ENERGY ZERO AND HOPPING IN A NON-ORTHOGONAL BASIS: A BIASED GOLD CHAIN

A chain of gold atoms joins two gold electrodes held at different voltages. Either electrode may be called ground. Changing that choice adds one constant to the potential energy of every electron, so it must leave all level spacings alone. This guide derives what the constant does to a tight-binding matrix, and then tests the Wolfsberg–Helmholz rule against it. At each "Predict", cover the lines below and write down your answer first.

CONVENTIONS

Each atom a carries one real, normalised orbital |a⟩. The orbitals are linearly independent and stay fixed when the energy zero moves.

S_ab = ⟨a|b⟩, with S_aa = 1
H_ab = ⟨a|Ĥ|b⟩, with on-site energy ε_a = H_aa
H c = E S c

The last line gives the levels E and the coefficient vectors c. The mean on-site energy of a pair is ε̄_ab = (ε_a + ε_b)/2. The Wolfsberg–Helmholz rule builds the off-diagonal elements from the diagonal ones:

H_ab = K S_ab ε̄_ab for a ≠ b,

where K is a fixed number that does not depend on the energy zero.

THE RESULT

(i) A constant shift V₀ of the potential energy maps H to H + V₀S and E to E + V₀. A hopping element with overlap s therefore moves by V₀s, while H_ab − E S_ab is unchanged.
(ii) If some overlap between different atoms is non-zero, the Wolfsberg–Helmholz rule obeys (i) for K = 1 and for no other K.
(iii) Between equal atoms with on-site energy ε and overlap s, the rule has the effective hopping (K − 1)εs.

DERIVATION ONE: MATRIX ELEMENTS

Step 1. Shift the operator.

The new Hamiltonian is Ĥ + V₀.

Predict: does the element between two different atoms change?

It does, if they overlap:

⟨a|Ĥ + V₀|b⟩ = H_ab + V₀⟨a|b⟩ = H_ab + V₀S_ab.

On the diagonal S_aa = 1, so ε_a becomes ε_a + V₀. Off the diagonal the change is V₀S_ab. In matrix form H' = H + V₀S.

Step 2. Find what stays fixed.

Insert E' = E + V₀:

H' − E'S = H + V₀S − ES − V₀S = H − ES.

The equation for c is the same as before. Every level moves by V₀ and every coefficient vector is kept. The number H_ab alone has no such standing: if S_ab ≠ 0, the choice V₀ = −H_ab/S_ab makes it vanish.

Predict: can you build from H_ab, S_ab and the on-site energies a hopping that does not depend on the zero?

Subtract the overlap times the pair's mean energy:

t_ab = H_ab − S_ab ε̄_ab.

After the shift this reads H_ab + V₀S_ab − S_ab(ε̄_ab + V₀), which is t_ab again. Call t_ab the effective hopping. It is the value of H_ab − E S_ab at E = ε̄_ab.

Step 3. Test the rule.

Give the rule the shifted on-site energies:

K S_ab(ε̄_ab + V₀) = K S_ab ε̄_ab + K V₀S_ab.

Step 1 demands an increase of V₀S_ab. The rule supplies K V₀S_ab.

Predict: what is the error, and when does it vanish?

The error is (K − 1)V₀S_ab. For an overlapping pair and V₀ ≠ 0 it vanishes if and only if K = 1. This proves (ii).

Step 4. Read off the effective hopping.

Put the rule into the definition of t_ab:

t_ab = K S_ab ε̄_ab − S_ab ε̄_ab = (K − 1)S_ab ε̄_ab.

For equal atoms this is (K − 1)εs, which proves (iii). It is proportional to an on-site energy whose value depends on the chosen zero.

Predict: what spectrum does K = 1 give for equal atoms?

Then H = εS, and the level equation becomes (ε − E)S c = 0. Since S is invertible, every level equals ε. The rule has become covariant, but it has lost all level splitting. A covariant form that keeps the splitting is

H_ab = S_ab ε̄_ab + t_ab,

with t_ab stored as a number that is not recomputed when the zero moves.

Step 5. Apply a bias.

Take a model chain of four atoms, with overlap s between neighbours and none beyond. The electrodes set the potential, and their orbitals are left out. The right electrode is at +1 V relative to the left one, so an electron's potential energy falls by U = 1 eV from left to right. Assume that the fall is linear, with atom 1 at the potential of the left electrode and atom 4 at that of the right.

Predict: how does a linear potential energy u(x) enter the element between two equal s orbitals?

The product of the two orbitals is even under inversion through their midpoint. The part of u that is odd about the midpoint integrates to zero, which leaves

⟨a|u|b⟩ = S_ab u(midpoint) = S_ab(u_a + u_b)/2.

For a = b the same argument gives u_a. The field thus changes H_ab by S_ab times the change of ε̄_ab, and t_ab does not depend on the bias.

For numbers, use the work function of Au(111), Φ = 5.33 eV (compiled value, Patra 2017). Assume that the on-site energy of an unbiased atom lies at the electrode's Fermi level, hence at −Φ from the vacuum level just outside the electrode. Assume also s = 0.2 and K = 1.75. The energies below belong to this model.

With the left electrode as ground, the zero is the vacuum level just outside it, and

ε_n = −Φ − U(n − 1)/3, n = 1, 2, 3, 4.

With the right electrode as ground, every ε_n is higher by U. This is a constant shift with V₀ = U.

Predict: will the span from the lowest to the highest level survive the change of ground under the Wolfsberg–Helmholz rule?

Solving H c = E S c for the four atoms gives these spans:

Wolfsberg–Helmholz rule, left ground: 3.365 eV
Wolfsberg–Helmholz rule, right ground: 2.854 eV
Stored t, left ground: 3.101 eV
Stored t, right ground: 3.101 eV

The stored value is t = −(K − 1)Φs = −0.799 eV, the rule's own value for the unbiased chain with the vacuum zero. The rule's span shrinks when the ground moves to the right electrode, whereas the span with stored t stays the same.

How does the disagreement between the two grounds depend on the bias? The spans of the four-atom chain are plotted against the voltage of the right electrode relative to the left one, with Φ = 5.33 eV, s = 0.2, K = 1.75 and the stored t held fixed. All curves start together at zero bias, but the rule's two spans then move apart, while stored t gives a single curve for both grounds.

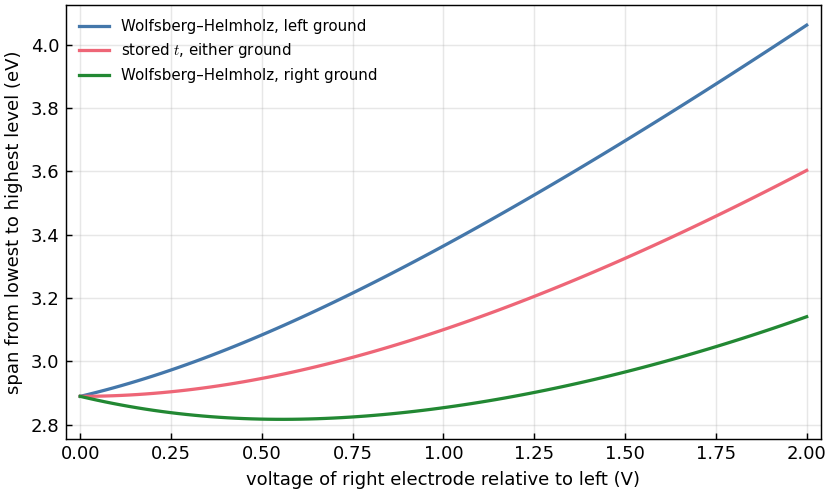

The rule also makes the links unequal. From the first link to the third, ε̄ falls by 2U/3, so the magnitude of the effective hopping grows by 2(K − 1)sU/3 = 0.100 eV. The matrix element of the linear potential requires no such growth.

DERIVATION TWO: LEVELS AND THEIR SUM

This route starts from the spectrum and uses no integral over a potential. Its premise is that a new energy zero adds V₀ to every level and keeps every coefficient vector.

Step 1. Rebuild H from its levels.

Let N be the number of orbitals. Put the N coefficient vectors into the columns of a matrix C, and the levels into a diagonal matrix Λ. Since S is positive definite and H is symmetric, the vectors can be chosen so that

CᵀSC = 1 and HC = SCΛ.

The first relation says that C⁻¹ = CᵀS. Multiply the second from the right by C⁻¹:

H = SCΛCᵀS.

Predict: what happens to H when Λ becomes Λ + V₀1?

The added term is V₀SCCᵀS. Because CCᵀS = CC⁻¹ = 1, it equals V₀S. Hence

H' = H + V₀S.

The diagonal gives ε_a' = ε_a + V₀, and the off-diagonal elements move by V₀S_ab. Since E' = E + V₀, the matrix H − ES is unchanged. This is (i).

Step 2. Write the rule as one matrix equation.

Let D be the diagonal matrix of the on-site energies. The Wolfsberg–Helmholz matrix is

H = (K/2)(DS + SD) − (K − 1)D.

Check the two kinds of element. Off the diagonal, D drops out and K S_ab ε̄_ab remains. On the diagonal, Kε_a − (K − 1)ε_a = ε_a.

Step 3. Add up the levels.

The levels are the eigenvalues of S⁻¹H, so their sum is its trace. The trace is cyclic, so tr(S⁻¹DS) = tr D, and therefore

ΣE = K tr D − (K − 1)tr(S⁻¹D).

Predict: by how much does this sum change when D becomes D + V₀1, and by how much should it change?

It changes by V₀[KN − (K − 1)tr S⁻¹]. It should change by NV₀. The difference, actual minus required, is

−(K − 1)V₀(tr S⁻¹ − N).

Step 4. Show that the last bracket is positive.

Let σ_j be the eigenvalues of S. They are positive, and their sum is tr S = N. For any positive σ,

1/σ − 1 − (1 − σ) = (1 − σ)²/σ ≥ 0.

Sum over j. Since Σ(1 − σ_j) = 0, it follows that tr S⁻¹ − N = Σ(1 − σ_j)²/σ_j ≥ 0. Equality needs every σ_j = 1, which means S = 1 and no overlap between different atoms. With any overlap present the bracket is positive, and a correct sum for V₀ ≠ 0 requires K = 1.

Predict: is K = 1 also sufficient?

For K = 1 the matrix is (DS + SD)/2. Replacing D by D + V₀1 adds V₀S, which is the change found in Step 1. So K = 1 suffices, and (ii) is proved again.

For the four-atom chain, moving the ground from left to right should raise the sum of the levels by 4U = 4 eV. The rule raises it by 3.80 eV.

Step 5. Find the hopping that makes the band.

Now remove the bias and take a long cyclic chain of equal atoms with spacing d. Let neighbours have overlap s, with |s| < 1/2, and element h. More distant pairs have neither. Insert the Bloch coefficients c_n = exp(iknd) and write θ = kd:

ε + 2h cos θ = E(1 + 2s cos θ).

Predict: subtract ε from E. Which combination multiplies cos θ?

E(k) − ε = 2(h − εs)cos θ/(1 + 2s cos θ).

All dispersion comes from t = h − εs. The Wolfsberg–Helmholz rule sets h = Kεs, so t = (K − 1)εs, which is (iii) obtained from the band.

With x = cos θ, the function x/(1 + 2sx) has the derivative 1/(1 + 2sx)² > 0. Its extremes lie at x = ±1, and the band width is

W = 2|t|[1/(1 + 2s) + 1/(1 − 2s)] = 4|t|/(1 − 4s²).

Using the model values above and the vacuum zero, ε = −Φ and W = 3.81 eV.

Predict: what is W if the zero is moved to the Fermi level of the electrodes?

In this model ε is then 0, so the rule gives t = 0 and W = 0. The same chain, with the same K and s, has lost its band through a change of reference.

Step 6. Try to rescue the rule by changing K.

To keep t for the equal atoms after a shift V₀, a new constant K' must satisfy

(K' − 1)(ε + V₀) = (K − 1)ε.

For V₀ = U and ε = −Φ this gives K' = 1.923 in place of 1.75. The repaired constant depends on the energy zero. For V₀ = −ε and K ≠ 1, ε ≠ 0, no K' exists.

WHAT EACH ROUTE ASSUMES

Both routes assume normalised, linearly independent orbitals that do not change with V₀, and a K that does not change with V₀ (Step 6 of the second route drops this last premise on purpose).

Derivation one assumes that H_ab is the matrix element of an operator and that the shift is the same constant everywhere in space. Its test of K works pair by pair, so it also holds if each pair has its own K. The bias step adds equal s orbitals and a potential that is linear over their whole extent.

Derivation two assumes that all levels move by V₀ with their coefficient vectors kept. It needs the complete set of N levels, but no operator in space and no integral over a potential. Its test of K uses the sum of the levels and one K common to all pairs. The band formula adds equal atoms in a cyclic chain, overlap and hopping between neighbours alone, and |s| < 1/2.